# Sum rules and independent elements of the transcapacitance matrix

## Definitions and claim

I consider a silicon-on-insulator transistor with five terminals, in the order front gate G, source S, drain D, body contact B and back gate E, the last being the electrode under the buried oxide. I keep the number $n$ of terminals general and put $n=5$ where I need it. The voltages $V_i$ are measured from an arbitrary common reference, and the currents $I_i$ are positive into the device. The symbol $\mathbf 1$ is a column of ones and $\mathbb I$ a unit matrix, each of the size the context requires.

A quasi-static charge model assigns a stationary current $I_i^0$ and a charge $Q_i$ to each terminal, both functions of the instantaneous voltages:

$$I_i=I_i^0(\mathbf V)+\frac{dQ_i(\mathbf V)}{dt},\qquad C_{ij}=\frac{\partial Q_i}{\partial V_j}. \tag{1}$$

The row index of the transcapacitance matrix $C$ names the charge, and the column index names the voltage that is varied while the others are held fixed. I keep the sign of the derivative, so a plain capacitor between two terminals gives negative off-diagonal elements.

For a small signal proportional to $e^{st}$, equation (1) gives the admittance $Y_{ij}=\partial I_i^0/\partial V_j+sC_{ij}$. I can therefore approach $C$ as the Jacobian of the charges or as the coefficient of $s$ in the admittance. The first derivation starts from the former definition and the second from the latter. Both are to show that

$$\sum_i C_{ij}=0\quad\text{for each }j,\qquad \sum_j C_{ij}=0\quad\text{for each }i, \tag{2}$$

and that these column and row rules leave $(n-1)^2$ independent elements.

## First derivation: field equations and terminal charges

### The boundary-value problem

I take a region $\Omega$ that contains the silicon film and both oxides. Its boundary consists of the $n$ metal surfaces $\mathcal S_i$ and an outer wall on which the normal electric field vanishes. In the stationary state the electrostatic potential $\psi$ obeys

$$\nabla\cdot(\varepsilon\nabla\psi)=-\rho_m-\rho_f,\qquad \rho_m=q(n_h-n_e). \tag{3}$$

Here $\varepsilon$ is the permittivity, $q$ the elementary charge and $\rho_f$ the bias-independent density of dopant and oxide charge. The mobile charge density $\rho_m$ is confined to the film. I describe the electrons and holes by Boltzmann statistics and drift-diffusion transport, with quasi-Fermi potentials $\varphi_e$ and $\varphi_h$:

$$n_e=n_0\,e^{(\psi-\varphi_e)/\phi_t},\qquad n_h=n_0\,e^{(\varphi_h-\psi)/\phi_t},$$

$$\mathbf J_e=-q\mu_e n_e\nabla\varphi_e,\qquad \mathbf J_h=-q\mu_h n_h\nabla\varphi_h,\qquad \nabla\cdot\mathbf J_e=-\nabla\cdot\mathbf J_h=qU. \tag{4}$$

The intrinsic density $n_0$ and the thermal voltage $\phi_t$ are constants. The mobilities $\mu_e,\mu_h$ and the net recombination rate $U$ may depend on position, on the carrier densities and on the gradients of the potentials.

On $\mathcal S_i$ the potential $\psi$ equals $V_i$ plus a constant built-in offset. On the ohmic contacts S, D and B I also set $\varphi_e=\varphi_h=V_i$. No carriers cross the rest of the film's boundary. I assume that near the chosen bias the solution is locally unique and differentiable in the voltages.

### Assigning the charge

With $\nu$ the normal pointing from the metal into $\Omega$, the charge on the surface of electrode $i$ is

$$\sigma_i=-\int_{\mathcal S_i}\varepsilon\,\frac{\partial\psi}{\partial\nu}\,dA .$$

The mobile charge lies in the film and has to be shared among the terminals. I introduce weights $\lambda_i(\mathbf r)$ that add to one at each point of the film, and define

$$Q_i=\sigma_i+\int_\Omega\lambda_i\,\rho_m\,d^3r,\qquad \sum_i\lambda_i=1. \tag{5}$$

The weights of the two insulated gates are zero. The other weights may depend on the bias, provided they are differentiable functions of the voltage differences.

### Columns, from Gauss's law

I integrate (3) over $\Omega$ and apply the divergence theorem. The outer wall contributes nothing. On the electrodes the outward normal of $\Omega$ is opposite to $\nu$, so the left side becomes $\sum_i\sigma_i$. Writing $Q_f$ for the integral of $\rho_f$, I obtain

$$\sum_i\sigma_i+\int_\Omega\rho_m\,d^3r+Q_f=0 .$$

When I sum (5) over the terminals, the weights drop out and the first two terms of this equation appear. Hence

$$\sum_i Q_i(\mathbf V)=-Q_f \tag{6}$$

at each bias. The right side is constant, so differentiation with respect to $V_j$ gives $\sum_iC_{ij}=0$. This is the column rule, and it holds for any weights that satisfy (5).

### Rows, from a common voltage shift

Let $(\psi,\varphi_e,\varphi_h)$ solve the problem at the bias $\mathbf V$, and add the same constant $\chi$ to all three functions. The differences $\psi-\varphi_e$ and $\varphi_h-\psi$ are unchanged, and so are the carrier densities. The gradients are unchanged as well, and with them the mobilities, the currents and the recombination rate. Equations (3) and (4) are still satisfied, as are the conditions on the insulating boundaries.

The boundary values on the electrodes are now those of the bias $\mathbf V+\chi\mathbf 1$. By local uniqueness, the shifted functions are the solution at that bias for small $\chi$. The field, the mobile charge and the weights in (5) have kept their values, so

$$Q_i(\mathbf V+\chi\mathbf 1)=Q_i(\mathbf V). \tag{7}$$

Differentiating with respect to $\chi$ at $\chi=0$ gives $\sum_jC_{ij}=0$ by the chain rule. This is the row rule.

### Counting by construction

Let $\hat C$ be the block of $C$ that remains when the last row and column are removed. The rules for the first $n-1$ rows and columns fix the border:

$$C_{in}=-\sum_{j<n}\hat C_{ij},\qquad C_{nj}=-\sum_{i<n}\hat C_{ij}.$$

The rule for the last row and the rule for the last column then both demand the same corner element, $C_{nn}=\sum_{i,j<n}\hat C_{ij}$, so they put no condition on $\hat C$. With the $(n-1)\times n$ matrix $T=(\mathbb I\;\;{-\mathbf 1})$ these relations combine into

$$C=T^{\mathsf T}\hat C\,T. \tag{8}$$

Conversely, I may choose any $\hat C$ and form the charges $\mathbf Q=T^{\mathsf T}\hat C\,T\mathbf V$, adding constants whose sum is $-Q_f$. Since $T\mathbf 1=0$, these charges satisfy (6) and (7). Neutrality and shift invariance thus leave the $(n-1)^2$ entries of $\hat C$ free, and these entries determine all of $C$.

## Second derivation: elimination of the inner nodes of a network

### The nodal matrix

I now start afresh, without fields or terminal charges. I represent the device by a finite network with the $n$ terminals and any number of inner nodes. Each branch runs from one node of the network to another. The incidence matrix $A$ has a row for each node and a column for each branch, with $+1$ where the branch leaves a node, $-1$ where it enters one, and zero elsewhere. Each column holds one entry of each sign, so

$$\mathbf 1^{\mathsf T}A=0,\qquad A^{\mathsf T}\mathbf 1=0. \tag{9}$$

If $\mathbf u$ lists the node potentials, the branch voltages are $\mathbf v=A^{\mathsf T}\mathbf u$. I give the branch currents the form

$$\mathbf i=\mathbf f(\mathbf v)+\frac{d}{dt}\mathbf h(\mathbf v),$$

with a conduction part $\mathbf f$ and a stored charge $\mathbf h$. A branch may be controlled by the voltages of other branches, so the Jacobians $\mathbf f'$ and $\mathbf h'$ need not be symmetric. By Kirchhoff's current law, the currents supplied to the nodes from outside are $A\mathbf i$. Linearising about a stationary state gives the nodal admittance matrix

$$\mathcal Y(s)=H+sK,\qquad H=A\,\mathbf f'A^{\mathsf T},\qquad K=A\,\mathbf h'A^{\mathsf T}. \tag{10}$$

By (9), the matrices $H$, $K$ and $\mathcal Y$ each give zero when multiplied by $\mathbf 1$ from either side. It remains to show that this property survives the removal of the inner nodes.

### Elimination

I split the matrices into terminal blocks, with index $t$, and inner blocks, with index $x$. I assume that $H_{xx}$ is invertible. The determinant of $\mathcal Y_{xx}(s)$ is then a polynomial that does not vanish at $s=0$, so $\mathcal Y_{xx}$ is invertible in a neighbourhood of that point.

No current is supplied to an inner node from outside, which means $\mathcal Y_{xt}\,\delta\mathbf V+\mathcal Y_{xx}\,\delta\mathbf u_x=0$. Solving for $\delta\mathbf u_x$ and inserting it in the terminal equations gives the terminal admittance as a Schur complement:

$$Y(s)=\mathcal Y_{tt}-\mathcal Y_{tx}\mathcal Y_{xx}^{-1}\mathcal Y_{xt}. \tag{11}$$

The inner rows of $\mathcal Y\mathbf 1=0$ read $\mathcal Y_{xt}\mathbf 1=-\mathcal Y_{xx}\mathbf 1$. Therefore

$$Y\mathbf 1=\mathcal Y_{tt}\mathbf 1+\mathcal Y_{tx}\mathbf 1=0,$$

where the last step uses the terminal rows of the same relation. Likewise the inner columns of $\mathbf 1^{\mathsf T}\mathcal Y=0$ read $\mathbf 1^{\mathsf T}\mathcal Y_{tx}=-\mathbf 1^{\mathsf T}\mathcal Y_{xx}$, so that

$$\mathbf 1^{\mathsf T}Y=\mathbf 1^{\mathsf T}\mathcal Y_{tt}+\mathbf 1^{\mathsf T}\mathcal Y_{xt}=0 .$$

The entries of $Y(s)$ are rational functions that are regular at $s=0$, and I can expand

$$Y(s)=Y(0)+sC+O(s^2).$$

Since the row and column sums vanish throughout a neighbourhood of $s=0$, they vanish for each Taylor coefficient separately. For the coefficient $C$ this is (2).

### An explicit form

I differentiate (11) at $s=0$, where the derivative of $\mathcal Y_{xx}^{-1}$ is $-H_{xx}^{-1}K_{xx}H_{xx}^{-1}$. The four resulting terms factor into

$$C=\Lambda KR,\qquad \Lambda=\begin{pmatrix}\mathbb I&-H_{tx}H_{xx}^{-1}\end{pmatrix},\qquad R=\begin{pmatrix}\mathbb I\\-H_{xx}^{-1}H_{xt}\end{pmatrix}. \tag{12}$$

The matrix $R$ gives the stationary response of all node potentials to the terminal voltages. Thus $KR$ is the derivative of the node charges $\mathbf z=A\mathbf h$ with respect to $\mathbf V$. The matrix $\Lambda$ shares these charge changes among the terminals. It is fixed by two conditions: its terminal block is $\mathbb I$, and the inner columns of $\Lambda H$ vanish. From $\mathbf 1^{\mathsf T}H=0$ I get $\mathbf 1^{\mathsf T}\Lambda=\mathbf 1^{\mathsf T}$, so the shares of each node add to one.

### Counting by rank

The rules (2) are $2n$ linear conditions on $n^2$ entries. To find their rank I look for combinations of them that vanish for every matrix. Multiplying the sum of row $i$ by $y_i$ and the sum of column $j$ by $y'_j$, and adding, gives

$$\sum_{i,j}(y_i+y'_j)\,C_{ij}.$$

This vanishes identically precisely when $y_i+y'_j=0$ for all pairs $i,j$. All the $y_i$ must then equal one constant, and all the $y'_j$ its negative. There is thus a single dependence among the conditions, and their rank is $2n-1$. By the rank-nullity theorem the solutions form a space of dimension

$$n^2-(2n-1)=(n-1)^2. \tag{13}$$

Networks fill this space. I take no inner nodes and one branch from each of the first $n-1$ terminals to the last. The leading block of $C$ is then $\mathbf h'$, whose $(n-1)^2$ entries I can choose freely.

The two derivations give the same count:

| Device | Terminals | Elements | Independent conditions | Independent elements |
|---|---|---|---|---|
| Three-terminal transistor | 3 | 9 | 5 | 4 |
| Four-terminal MOSFET | 4 | 16 | 7 | 9 |
| Silicon-on-insulator transistor with body contact and back gate | 5 | 25 | 9 | 16 |

## Both routes on one five-terminal model

### By terminal charges

I take a model channel: an electron sheet with local voltage $u(\xi)$, where $\xi$ runs from 0 at the source to 1 at the drain. The electrodes $k=G,B,E$ couple uniformly to the sheet through constant capacitances $\Gamma_k$, with sum $\Gamma$ and shares $\eta_k=\Gamma_k/\Gamma$. Per unit $\xi$, electrode $k$ carries the charge $\Gamma_k(V_k-u)$, and there is a fixed charge $-\Gamma V_0$. Local neutrality makes the mobile charge per unit $\xi$ equal to $-\Gamma w$, with

$$w=V_P-u,\qquad V_P=\sum_k\eta_kV_k-V_0 .$$

I require both end values, $a=V_P-V_S$ and $b=V_P-V_D$, to be positive. I take the current from drain to source to be the drift current $\kappa w\,du/d\xi$, with $\kappa$ a positive constant. In the stationary state it is independent of $\xi$, so $w^2=a^2(1-\xi)+b^2\xi$.

I choose the weights $\lambda_S=1-\xi$ and $\lambda_D=\xi$. Changing the integration variable from $\xi$ to $w$ gives

$$F_D=\int_0^1\xi w\,d\xi=\frac{2}{15}\,\frac{2a^3+4a^2b+6ab^2+3b^3}{(a+b)^2}.$$

The integral $F_S$ of $(1-\xi)w$ is the same expression with $a$ and $b$ exchanged. The terminal charges are

$$Q_S=-\Gamma F_S,\qquad Q_D=-\Gamma F_D,\qquad Q_k=\Gamma_k\,(V_k-V_P+F_S+F_D).$$

They add to $\Gamma V_0$, as (6) requires. For $j=S,D$ I define $\alpha_j=\partial F_j/\partial a$ and $\beta_j=\partial F_j/\partial b$, and find

$$\alpha_D=\frac{4a(a^2+3ab+b^2)}{15(a+b)^3},\qquad \beta_D=\frac{2b(8a^2+9ab+3b^2)}{15(a+b)^3},$$

$$\alpha_S=\frac{2a(3a^2+9ab+8b^2)}{15(a+b)^3},\qquad \beta_S=\frac{4b(a^2+3ab+b^2)}{15(a+b)^3}.$$

With $\alpha=\alpha_S+\alpha_D$, $\beta=\beta_S+\beta_D$ and $k,l\in\{G,B,E\}$, the chain rule yields all 25 elements:

$$C_{jS}=\Gamma\alpha_j,\qquad C_{jD}=\Gamma\beta_j,\qquad C_{jl}=-\Gamma_l(\alpha_j+\beta_j),$$

$$C_{kS}=-\Gamma_k\alpha,\qquad C_{kD}=-\Gamma_k\beta,\qquad C_{kl}=\Gamma_k\left[\delta_{kl}-\eta_l(1-\alpha-\beta)\right]. \tag{14}$$

For numbers I assume the model parameters $\eta_G$ = 0.75, $\eta_B$ = 0.15, $\eta_E$ = 0.1 and $V_0$ = 0.3 V. I apply $V_G$ = 1 V, $V_S$ = 0 V, $V_D$ = 0.3 V, $V_B$ = 0 V and $V_E$ = 0.5 V, which gives $a$ = 0.500 V and $b$ = 0.200 V. The model's matrix $C_{ij}/\Gamma$ is then as follows, and each row and column adds to zero within the rounding.

| | $V_G$ | $V_S$ | $V_D$ | $V_B$ | $V_E$ |
|---|---|---|---|---|---|
| $Q_G$ | 0.7156 | -0.4592 | -0.2449 | -0.0069 | -0.0046 |
| $Q_S$ | -0.3560 | 0.3829 | 0.0917 | -0.0712 | -0.0475 |
| $Q_D$ | -0.3481 | 0.2293 | 0.2348 | -0.0696 | -0.0464 |
| $Q_B$ | -0.0069 | -0.0918 | -0.0490 | 0.1486 | -0.0009 |
| $Q_E$ | -0.0046 | -0.0612 | -0.0327 | -0.0009 | 0.0994 |

### By the network

I divide the channel into $N$ segments with nodes $m=0,\dots,N$, the end nodes being S and D. Each inner node has a capacitor $\Gamma_k/N$ to electrode $k$, and each end node has half of that. With $w_m=V_P-u_m$, the branch from node $m$ to node $m-1$ conducts the current

$$i_m=\tfrac12N\kappa\,(w_{m-1}^2-w_m^2).$$

In the stationary state these currents are equal, so $w_m^2$ is linear in $m$. The block $H_{xx}$ is $N\kappa$ times the product of the tridiagonal matrix with entries $-1,2,-1$ and the diagonal matrix of the positive $w_m$. Both factors are invertible.

To find $\Lambda$ I weight the conduction current leaving node $m$ with $m/N$ and sum by parts, setting $i_0=i_{N+1}=0$:

$$\sum_{m=0}^N\frac mN\,(i_m-i_{m+1})=\frac1N\sum_{m=1}^N i_m=\frac\kappa2\,(w_0^2-w_N^2).$$

The result contains no inner potential, so the weights $m/N$ form the drain row of $\Lambda$. The same argument gives $1-m/N$ for the source row. The network has thus produced the weights that I chose in the first route.

These weights do not depend on the bias, so (12) is the Jacobian of $\Lambda\mathbf z$. Up to constants, $\Lambda\mathbf z$ is the trapezoidal sum for the charge integrals above, and (12) tends to (14) as $N\to\infty$. Evaluating (12) with $N=10$, I find $C_{GD}/\Gamma$ = -0.2469 and $C_{DG}/\Gamma$ = -0.3488. The whole matrix differs from the table by 0.49 percent in the Frobenius norm, while its sum rules hold at any $N$.

## What each route assumes

**The field route** uses a closed electrostatic system, a bias-independent fixed charge and a complete assignment of the mobile charge. These three premises give the column rule. The row rule uses the appearance of the potentials through differences and gradients, the dependence of the weights on voltage differences, and a locally unique, differentiable stationary solution. This route proves (2) for any admissible weights. That the chosen charges also give the terminal currents through (1) is an additional premise.

**The network route** uses a finite set of nodes, branches that begin and end within that set, differentiable branch laws written in branch voltages, and a stationary state with invertible $H_{xx}$. The last premise excludes an inner node without a conducting connection, since such a node gives $H_{xx}$ a row of zeros. The left factor $A$ in (10) supplies the column rule, and the right factor $A^{\mathsf T}$ supplies the row rule. No terminal charge functions are assumed, and the sum rules hold for $Y(s)$ at each $s$ where $\mathcal Y_{xx}$ is invertible. If $\Lambda$ is independent of the bias, the charges $\mathbf Q=\Lambda\mathbf z$ have $C$ as their Jacobian, and the two definitions of $C$ agree.

**Neither route assumes reciprocity.** In the model, (14) gives

$$C_{GD}-C_{DG}=\Gamma_G(\alpha_D-\beta_S)=\frac{4\Gamma_G\,(V_D-V_S)(a^2+3ab+b^2)}{15(a+b)^3},$$

which is nonzero whenever $V_D\ne V_S$. The row rule therefore cannot be obtained by transposing the column rule. If symmetry is imposed as a further condition, $\hat C$ in (8) is symmetric and the count falls to $n(n-1)/2$, which is 10 for five terminals. The number $(n-1)^2$ is the freedom left by the sum rules, and a particular model may use less of it: in (14), the four quantities $\Gamma$, $\eta_G$, $\eta_B$ and $b/a$ fix the whole matrix.

How far from reciprocal does the model become as the drain voltage rises? I plot $-C_{DG}/\Gamma$ and $-C_{GD}/\Gamma$ against $V_D$, from (14) and from the network with $N=10$, keeping the other voltages and the parameters at the values used for the tabulated matrix. The two elements coincide at $V_D=V_S$ and separate toward pinch-off at $V_D=V_P$ = 0.500 V, where (14) takes $-C_{GD}/\Gamma$ to zero but $-C_{DG}/\Gamma$ only to 0.200; the network follows both curves closely except near that end.

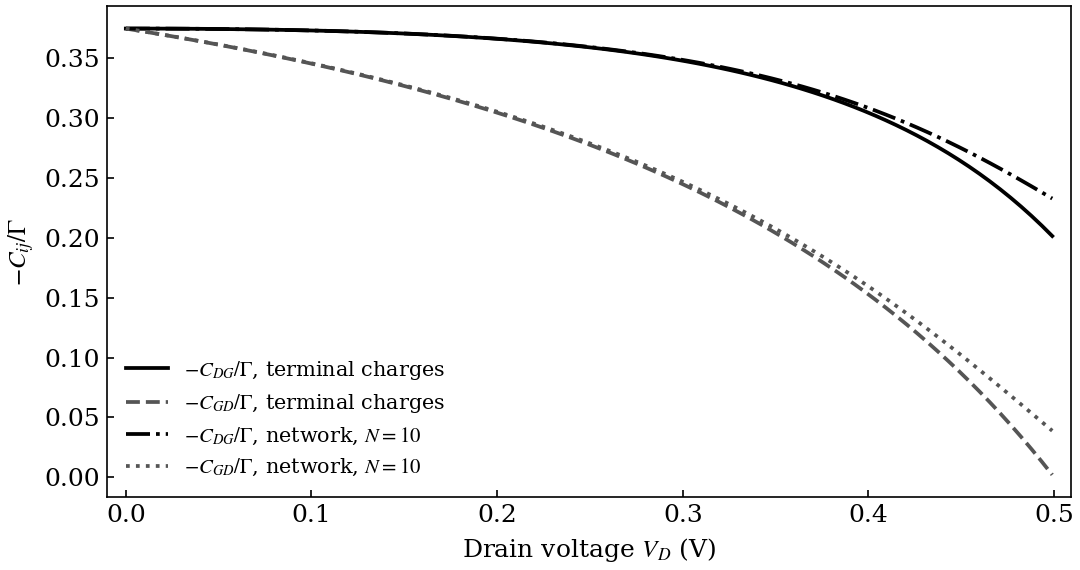

**Both routes assume that every coupled electrode is counted.** If I hold the back gate at a fixed voltage and omit it, the remaining $4\times4$ block is $\hat C$. Its rows add to $-C_{iE}$ and its columns to $-C_{Ej}$. These eight sums obey one relation, since each set of four adds to $C_{EE}$, and so they account for the seven elements by which 16 exceeds 9. Forcing the drain row of this block to add to zero by adjusting its diagonal element would replace the model's $C_{DD}/\Gamma$ = 0.2348 by $(C_{DD}+C_{DE})/\Gamma$ = 0.1884. If I instead connect the back gate to the source, row E is added to row S and column E to column S. Both sum rules survive these additions, and the resulting four-terminal matrix is fixed by 9 elements.